Applying an operator to a matrix product state enlarges its bond dimension, which must then be cut to a target $\chi$. Direct SVD truncates the full product. Zip-up truncates while multiplying; its refined version keeps $2\chi$ first, then trims to $\chi$. Panels (a) and (b) use estimated operation counts, with factorization prefactors omitted; panel (c) shows errors computed for a 12-site spin chain.

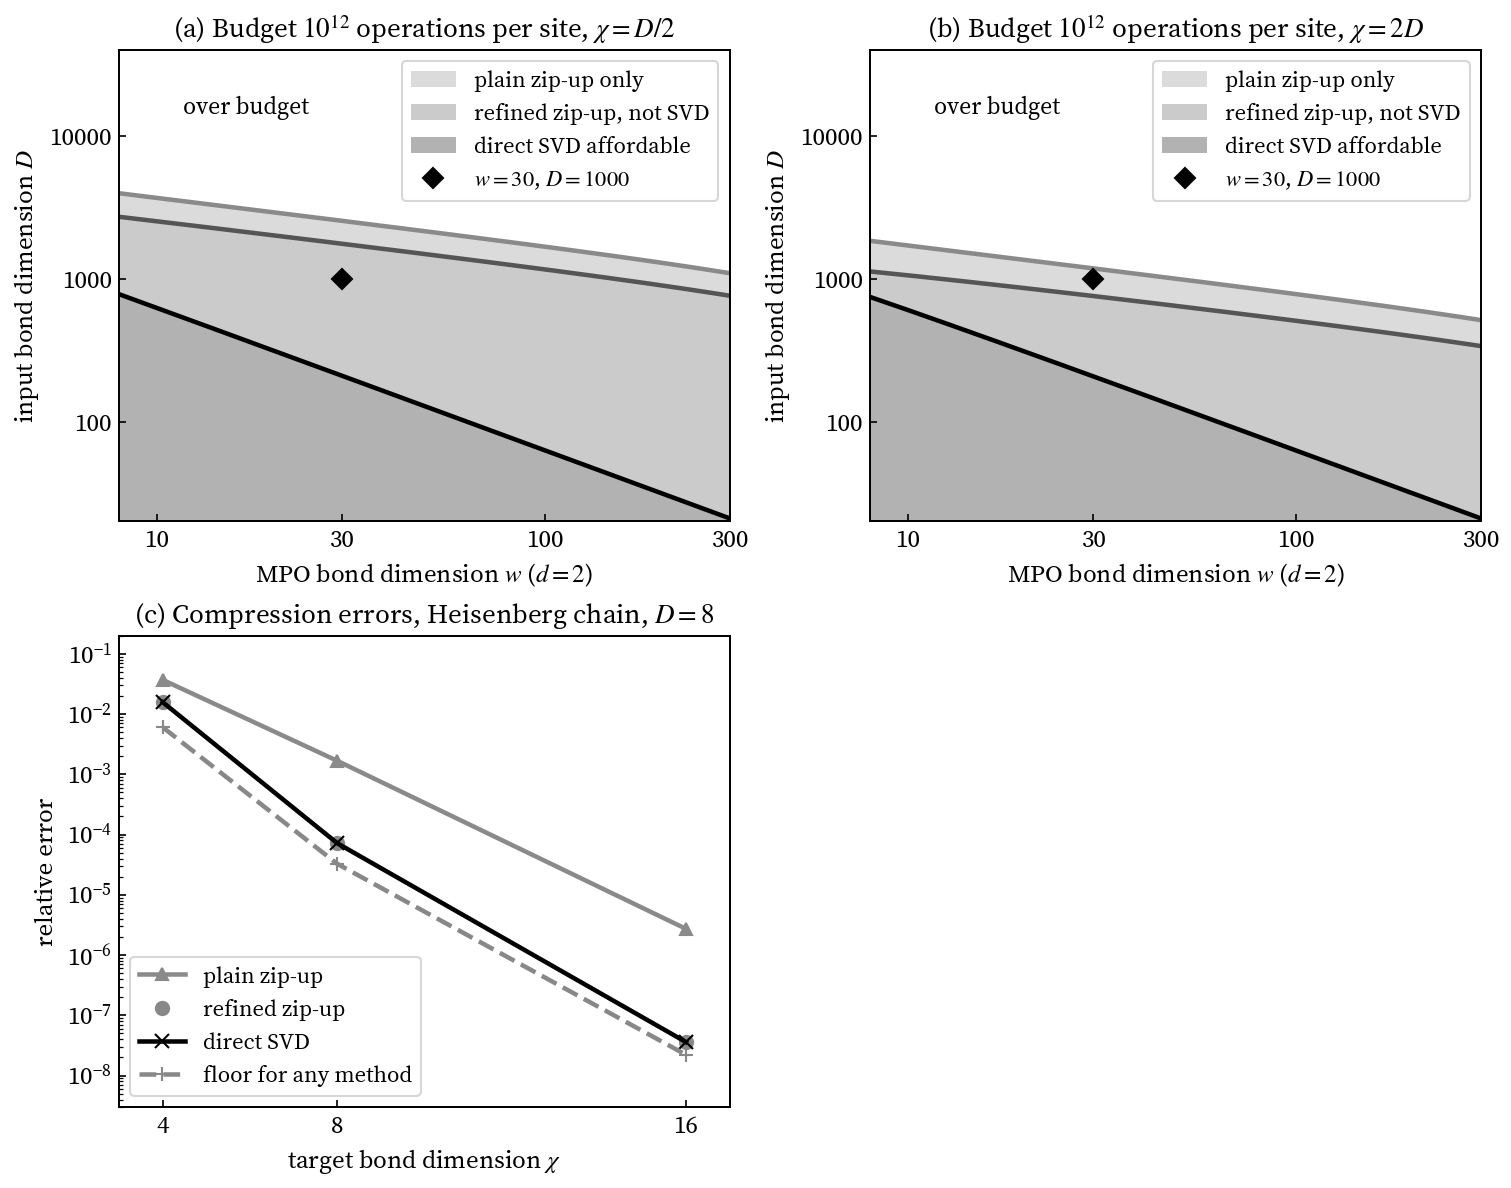

Your job sits at the diamond. Take the budget as strict, and assume its errors follow panel (c) at equal $\chi/D$. Which choice gives the smallest affordable error?

A. Direct SVD, $\chi=D/2$  
B. Refined zip-up, $\chi=D/2$  
C. Plain zip-up, $\chi=2D$  
D. Refined zip-up, $\chi=2D$

**Answer: C.** In (b), the diamond lies in the band where only plain zip-up is affordable. In (c), its triangle at $\chi=16$ lies almost four decades below the refined circle at $\chi=4$: here the larger target outweighs the cruder method.

- **A** fails on cost: in (a), the diamond is above the black line. Below that line, direct SVD is the safe choice, and its discarded weights give the error directly.
- **B** is affordable, but loses to C on error. It wins if $\chi$ must stay at $D/2$.
- **D** would be more accurate than C, but exceeds the budget.